\section*{Onsager--Casimir reciprocity when the state is not reversed}

Reciprocity compares two measurements, one in a static field $B_0$ and one in $-B_0$. Its derivation assumes that the state in the second measurement is the time reverse of the state in the first. We locate this assumption, drop it for the Polder tensor of a magnetic film under steady spin injection, and compute the first correction. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. What stationarity and hermiticity give}

Let a system have the Hamiltonian $H(B_0)$ and a stationary density operator $\rho$, so that $[\rho,H]=0$. A weak force $f(t)$ adds $-Af(t)$ to the Hamiltonian, and we observe $B$. The operators $A$ and $B$ are Hermitian and do not depend on $B_0$. For time dependence $e^{-i\omega t}$ with real $\omega$, Kubo's formula gives $\delta\langle B\rangle=\chi_{BA}f$ with
\begin{equation}
\chi_{BA}(\omega)=\lim_{\delta\to0^+}\int_0^\infty e^{i\omega t-\delta t}\,\phi_{BA}(t)\,dt,
\qquad
\phi_{BA}(t)=\frac{i}{\hbar}\,\mathrm{Tr}\bigl(\rho\,[B(t),A]\bigr),
\end{equation}
where $B(t)=e^{iHt/\hbar}Be^{-iHt/\hbar}$.

\medskip\noindent\textbf{Predict.} Does the relation between $\chi_{BA}(\omega)$ and $\chi_{BA}(-\omega)$ require a thermal state?

\medskip
It does not. The commutator of two Hermitian operators is anti-Hermitian, so its expectation value is imaginary and $\phi_{BA}$ is real. Stationarity lets us shift both time arguments, $\mathrm{Tr}(\rho[B(t),A])=\mathrm{Tr}(\rho[B,A(-t)])$. Hence
\begin{equation}
\chi_{BA}(\omega)^*=\chi_{BA}(-\omega),
\qquad
\phi_{BA}(t)=-\phi_{AB}(-t).
\label{eq:basic}
\end{equation}
Define the absorptive part by $\chi''_{BA}=(\chi_{BA}-\chi_{AB}^*)/2i$. This definition and the first of these relations give
\begin{equation}
\chi''_{BA}(\omega)^*=\chi''_{AB}(\omega)=-\chi''_{BA}(-\omega)
\label{eq:abs}
\end{equation}
in any stationary state.

\subsection*{2. Where the assumption enters}

Let $\Theta$ be the antiunitary operator of time reversal. Suppose that $\Theta H(B_0)\Theta^{-1}=H(-B_0)$, and that the observables have definite parities: $\Theta A\Theta^{-1}=\epsilon_AA$ and $\Theta B\Theta^{-1}=\epsilon_BB$, with $\epsilon_A,\epsilon_B=\pm1$. Write $\bar\rho=\Theta\rho\Theta^{-1}$ for the reversed state, which is stationary under $H(-B_0)$.

Antiunitarity gives $(\mathrm{Tr}\,X)^*=\mathrm{Tr}(\Theta X\Theta^{-1})$. It also turns $B(t)$ into $\epsilon_BB(-t)$, now evolving under $H(-B_0)$. Since $\phi_{BA}$ equals its complex conjugate, and conjugation changes the sign of the prefactor $i/\hbar$,
\begin{equation}
\phi_{BA}(t;B_0,\rho)=-\epsilon_A\epsilon_B\,\phi_{BA}(-t;-B_0,\bar\rho)
=\epsilon_A\epsilon_B\,\phi_{AB}(t;-B_0,\bar\rho).
\end{equation}
The last step uses \eqref{eq:basic}. The Fourier transform is
\begin{equation}
\chi_{BA}(\omega;B_0,\rho)=\epsilon_A\epsilon_B\,\chi_{AB}(\omega;-B_0,\bar\rho).
\label{eq:general}
\end{equation}

\medskip\noindent\textbf{Predict.} You measure $\chi_{BA}$, reverse the field and measure $\chi_{AB}$. What must be true for \eqref{eq:general} to connect your two results?

\medskip
Let $\rho(B_0)$ be the state that your preparation produces in the field $B_0$. The second measurement is made in $\rho(-B_0)$, whereas \eqref{eq:general} refers to $\bar\rho$. The assumption we need is
\begin{equation}
\Theta\,\rho(B_0)\,\Theta^{-1}=\rho(-B_0).
\label{eq:assume}
\end{equation}
The Gibbs state, proportional to $e^{-H/k_BT}$, satisfies it because it is a real function of $H$. With \eqref{eq:assume} we obtain the Onsager--Casimir relation
\begin{equation}
\chi_{BA}(\omega,B_0)=\epsilon_A\epsilon_B\,\chi_{AB}(\omega,-B_0).
\label{eq:oc}
\end{equation}
At zero field, with $\bar\rho=\rho$, it implies $\chi''_{BA}=\epsilon_A\epsilon_B\chi''_{AB}$. Combine this with \eqref{eq:abs}. For equal parities $\chi''$ is symmetric in its indices, real, and odd in $\omega$. For opposite parities it is antisymmetric, imaginary, and even in $\omega$. A magnetised state has $\bar\rho\ne\rho$, so these zero-field statements do not extend to it.

\subsection*{3. A film for which the assumption can be switched off}

Take a model of a permalloy film: a uniformly magnetised layer of thickness $d$, with saturation magnetisation $M_s$ and no crystalline anisotropy. Its normal is $\hat{\mathbf y}$, and the static field lies in its plane along $\hat{\mathbf z}$. Write $B_0=s|B_0|$ with $s=\pm1$. The unit vector $\mathbf m=\mathbf M/M_s$ rests at $s\hat{\mathbf z}$, so reversing the field reverses the magnetisation too.

The film touches a reservoir in which a steady current maintains a spin polarisation along the $z$ axis. We take as our premise the Landau--Lifshitz--Gilbert equation with a damping-like spin torque:
\begin{equation}
\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}
+\alpha\,\mathbf m\times\dot{\mathbf m}
-\sigma\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}),
\label{eq:llg}
\end{equation}
\begin{equation}
\mathbf B_{\rm eff}=B_0\hat{\mathbf z}+\mu_0\mathbf h-\mu_0M_sm_y\hat{\mathbf y}.
\end{equation}
Units are SI, $\gamma>0$ is the magnitude of the gyromagnetic ratio, and $\mathbf h$ is a weak applied field in the $xy$ plane. The damping constant $\alpha>0$ includes the loss to the reservoir and does not depend on the current. The model contains no other effect of the current than the last term of \eqref{eq:llg}.

The rate $\sigma$ is proportional to the reservoir's polarisation, and $\sigma>0$ pulls $\mathbf m$ towards $+\hat{\mathbf z}$. Spin is odd under time reversal, so $\bar\rho$ has the opposite polarisation and belongs to $-\sigma$. If we reverse $B_0$ and keep the current fixed, the state is still stationary, but \eqref{eq:assume} fails.

Define
\begin{equation}
\omega_M=\gamma\mu_0M_s,\qquad \omega_1=\gamma|B_0|,\qquad \omega_2=\omega_1+\omega_M.
\end{equation}
Put $\mathbf m=(m_x,m_y,s)$ and keep terms of first order in $m_x$, $m_y$ and $\mathbf h$. The $y$ and $x$ components of \eqref{eq:llg}, each multiplied by $s$, become
\begin{equation}
\begin{aligned}
\gamma\mu_0h_x&=\omega_1m_x+\alpha\dot m_x-s\dot m_y-\sigma m_y,\\
\gamma\mu_0h_y&=\omega_2m_y+\alpha\dot m_y+s\dot m_x+\sigma m_x.
\end{aligned}
\label{eq:lin}
\end{equation}
With $\delta\mathbf M=M_s(m_x,m_y)=\chi\mathbf h$ and time dependence $e^{-i\omega t}$, this gives $\chi=\omega_MK^{-1}$, where
\begin{equation}
K=\begin{pmatrix}a_1&-q\\ q&a_2\end{pmatrix},
\qquad a_k=\omega_k-i\alpha\omega,\qquad q=\sigma-is\omega.
\end{equation}
Inverting,
\begin{equation}
\chi(\omega;s,\sigma)=\frac{\omega_M}{D}\begin{pmatrix}a_2&q\\ -q&a_1\end{pmatrix},
\label{eq:chi}
\end{equation}
\begin{equation}
D=\omega_1\omega_2+\sigma^2-(1+\alpha^2)\omega^2-2i\omega(\sigma_c+s\sigma),
\qquad
\sigma_c=\frac{\alpha(\omega_1+\omega_2)}{2}.
\label{eq:D}
\end{equation}
This is the Polder tensor with demagnetisation, damping and spin torque included. Setting $\omega_2=\omega_1$ and $\alpha=\sigma=0$ gives its elementary form, $\chi_{xx}=\omega_M\omega_1/(\omega_1^2-\omega^2)$ and $\chi_{xy}=-\chi_{yx}=-is\omega_M\omega/(\omega_1^2-\omega^2)$.

Here $A$ and $B$ are components of the magnetic moment. Both are odd, so $\epsilon_A\epsilon_B=1$, and \eqref{eq:oc} demands that $\chi$ be unchanged when we reverse $s$ and transpose.

\medskip\noindent\textbf{Predict.} Which of $\alpha$ and $\sigma$ spoils this symmetry?

\medskip
The damping sits on the diagonal of $K$ and is untouched by both operations. The gyroscopic term $is\omega$ changes sign under each of them and is therefore restored. The spin torque changes sign under transposition but not under reversal of $s$. Thus
\begin{equation}
\chi^{\mathsf T}(\omega;-s,\sigma)=\chi(\omega;s,-\sigma).
\label{eq:ext}
\end{equation}
At $\sigma=0$ reciprocity holds for any $\alpha$. At $\sigma\ne0$ it holds if the reservoir is reversed as well, in agreement with \eqref{eq:general}. The relation $\chi(\omega)^*=\chi(-\omega)$ survives for any $\sigma$, because $i$ and $\omega$ enter $K$ through the product $i\omega$.

\subsection*{4. The first correction}

Define the reciprocity defect as the difference between the two measurements at fixed current:
\begin{equation}
\Delta(\omega)=\chi(\omega;+1,\sigma)-\chi^{\mathsf T}(\omega;-1,\sigma).
\end{equation}

\medskip\noindent\textbf{Predict.} Which powers of $\sigma$ can occur in $\Delta$?

\medskip
By \eqref{eq:ext}, $\Delta=\chi(\omega;+1,\sigma)-\chi(\omega;+1,-\sigma)$, which is odd in $\sigma$. To find the linear term, write the two matrices to be inverted as $K_\pm=K_0\pm\sigma J$, where $K_0$ is $K$ at $s=+1$, $\sigma=0$. The identity $K_+^{-1}-K_-^{-1}=K_+^{-1}(K_--K_+)K_-^{-1}$ then gives
\begin{equation}
\Delta=-\frac{2\sigma}{\omega_M}\,\chi^0J\chi^0+O(\sigma^3),
\qquad
J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},
\label{eq:first}
\end{equation}
with $\chi^0=\omega_MK_0^{-1}$. The first correction is thus fixed by $\sigma$ and the equilibrium tensor. Let $D_0$ be $D$ at $\sigma=0$. Multiplying out, we find to first order, for $\omega\ne0$,
\begin{equation}
\frac{\Delta_{xx}}{\chi^0_{xx}}=\frac{4i\omega\sigma}{D_0},
\qquad
\frac{\Delta_{xy}}{\chi^0_{xy}}=\frac{4i\omega\sigma}{D_0}+\frac{2i\sigma}{\omega}.
\label{eq:rel}
\end{equation}
The diagonal element, which \eqref{eq:oc} requires to be even in $B_0$, has acquired an odd part.

\medskip\noindent\textbf{Predict.} The rate $\sigma$ must be divided by another rate to give a small parameter. At resonance, is that the precession frequency or the damping rate?

\medskip
Define the resonance frequency by $\omega_r^2=\omega_1\omega_2/(1+\alpha^2)$. For $\omega>0$,
\begin{equation}
\left|\frac{\Delta_{xx}}{\chi^0_{xx}}\right|
=\frac{4|\sigma|}{\sqrt{(1+\alpha^2)^2(\omega_r^2-\omega^2)^2/\omega^2+4\sigma_c^2}}
\label{eq:mod}
\end{equation}
to first order. This is largest at $\omega=\omega_r$, where $D_0=-2i\omega_r\sigma_c$ and
\begin{equation}
\frac{\Delta_{xx}}{\chi^0_{xx}}=-2\eta,\qquad \eta=\frac{\sigma}{\sigma_c}.
\label{eq:peak}
\end{equation}
The damping rate sets the scale. Equation \eqref{eq:D} shows why: a positive $\sigma$ adds to the damping for $s=+1$ and subtracts from it for $s=-1$, and at resonance the damping is what keeps the response finite.

The same equation fixes the range of validity. Free motion proportional to $e^{\lambda t}$ requires $D=0$ at $\omega=i\lambda$, that is,
\begin{equation}
(1+\alpha^2)\lambda^2+2(\sigma_c+s\sigma)\lambda+\omega_1\omega_2+\sigma^2=0.
\end{equation}
Both roots have negative real parts when the middle coefficient is positive. Both orientations are therefore stable for $|\eta|<1$. For $|\eta|>1$ one of them is unstable and cannot serve as the stationary state.

We can also find what first order leaves out. At $\omega_r$, \eqref{eq:D} reads $D=D_0(1+s\eta+i\kappa)$ with $\kappa=\eta^2\sigma_c/2\omega_r$. The numerator of $\chi_{xx}$ depends on neither $s$ nor $\sigma$, so
\begin{equation}
\frac{\Delta_{xx}}{\chi^0_{xx}}
=\frac{-2\eta}{(1+i\kappa)^2-\eta^2}
=-2\eta\left[1+\eta^2\left(1-\frac{i\sigma_c}{\omega_r}\right)+O(\eta^4)\right].
\label{eq:full}
\end{equation}

\medskip\noindent\textbf{Predict.} The diagonal defect vanishes as $\omega\to0$. Does the off-diagonal one?

\medskip
It does not. At $\omega=0$, \eqref{eq:chi} gives, for either $s$,
\begin{equation}
\chi_{xy}(0)=-\chi_{yx}(0)=\chi_a=\frac{\omega_M\sigma}{\omega_1\omega_2+\sigma^2},
\qquad \Delta_{xy}(0)=2\chi_a.
\end{equation}
Carry the probe field quasistatically round the circle $\mathbf h=h_0(\cos\varphi,\sin\varphi)$, with $\varphi$ increasing. The diagonal elements contribute nothing over a full turn, and the work done on the film per unit volume is
\begin{equation}
W=\mu_0\oint\mathbf h\cdot d\mathbf M=2\pi\mu_0\chi_ah_0^2.
\end{equation}
The opposite sense of rotation gives $-W$, so in one of the two senses the film delivers work in each cycle. Kelvin's form of the second law forbids this for a system in equilibrium with a single heat bath. Here the work is supplied by the driven reservoir.

\subsection*{5. How large the correction is}

Let a current density $j$ in the reservoir deliver to the film a flux of transverse angular momentum of magnitude $(\hbar/2e)\,\xi j\,|\mathbf m\times\hat{\mathbf z}|$, where $e$ is the elementary charge and $\xi$ an efficiency. The film holds angular momentum $M_sd/\gamma$ per unit area, so
\begin{equation}
\sigma=\frac{\gamma\hbar\,\xi j}{2eM_sd},
\end{equation}
with the direction of positive $j$ chosen to make $\sigma$ positive.

We assume $\mu_0M_s=1$~T, $\alpha=0.01$, $d=5$~nm, $\xi=0.1$, and $\gamma=g\mu_B/\hbar$ with $g=2$. These are parameters of the model, and the results belong to the model rather than to a measured permalloy sample. Choose $|B_0|=50$~mT and $j=50$~mA/$\mu$m$^2$. Then $\omega_r/2\pi=6.41$~GHz and
\begin{equation}
\sigma=0.0727\ \mathrm{ns}^{-1},\qquad
\sigma_c=0.967\ \mathrm{ns}^{-1},\qquad
\omega_r=40.3\ \mathrm{ns}^{-1}.
\end{equation}

\medskip\noindent\textbf{Predict.} The ratio $\sigma/\omega_r$ is 0.181\,\%. By what percentage do the two measurements of $\chi_{xx}$ differ at resonance?

\medskip
We have $\eta=0.0752$, inside the stable range, and \eqref{eq:peak} gives a defect of magnitude 15.0\,\%. This is 83 times the ratio $\sigma/\omega_r$. Without current, $|\chi_{xx}(\omega_r)|=417$ for both field directions. With current it is 387 for $s=+1$ and 450 for $s=-1$.

The table gives $|\Delta_{xx}/\chi^0_{xx}|$ at several frequencies, to first order from \eqref{eq:mod} and to all orders in $\sigma$ from \eqref{eq:chi}.

\begin{center}
\begin{tabular}{ccc}
\hline
$\omega/\omega_r$ & first order (\%) & all orders (\%)\\
\hline
$1/2$ & 0.4811 & 0.4810\\
$9/10$ & 3.335 & 3.334\\
$1$ & 15.04 & 15.12\\
$11/10$ & 3.667 & 3.666\\
$2$ & 0.4811 & 0.4810\\
\hline
\end{tabular}
\end{center}

At resonance the full modulus exceeds the first-order one by 0.569\,\% of its value, close to the $\eta^2$ expected from \eqref{eq:full}. In the static limit the antisymmetric element is $\chi_a=0.00788$, beside a diagonal element $\chi_{xx}(0)=20.0$.

The diagonal defect peaks sharply at resonance, and that is also where first order fails most as the current grows. The figure shows $|\Delta_{xx}/\chi^0_{xx}|$ against frequency for the same film at $|B_0|=50$~mT, to first order from \eqref{eq:mod} and to all orders from \eqref{eq:chi}. At $j=50$~mA/$\mu$m$^2$ the two curves practically coincide, whereas at $j=500$~mA/$\mu$m$^2$, where $\eta=0.75$, the full peak is narrower and 2.3 times as high as the first-order one.

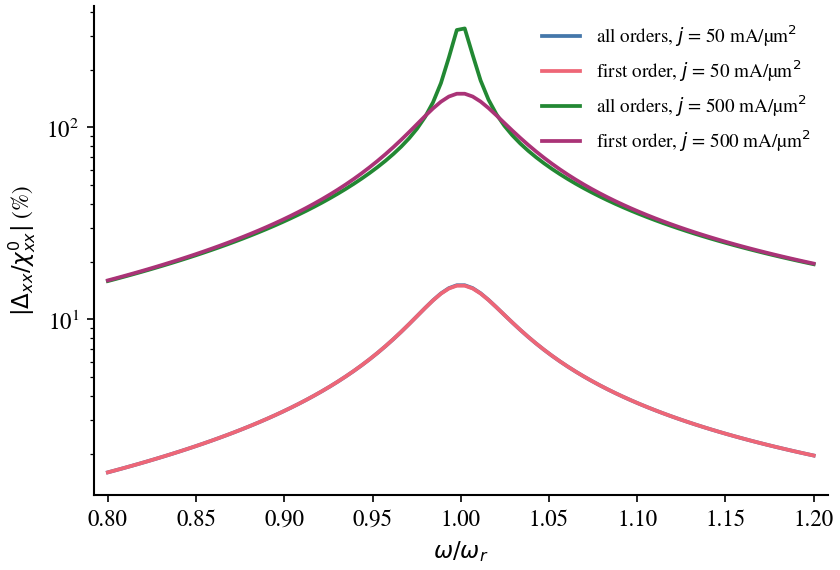

Since $\eta$ is proportional to $j$, the orientation $s=-1$ loses stability at $j=665$~mA/$\mu$m$^2$. To keep the first-order relative defect of $\chi_{xx}$ below 1\,\% at all frequencies, the current density must stay below 3.3~mA/$\mu$m$^2$. If the current is reversed together with the field, \eqref{eq:ext} makes the two measurements agree throughout the stable range.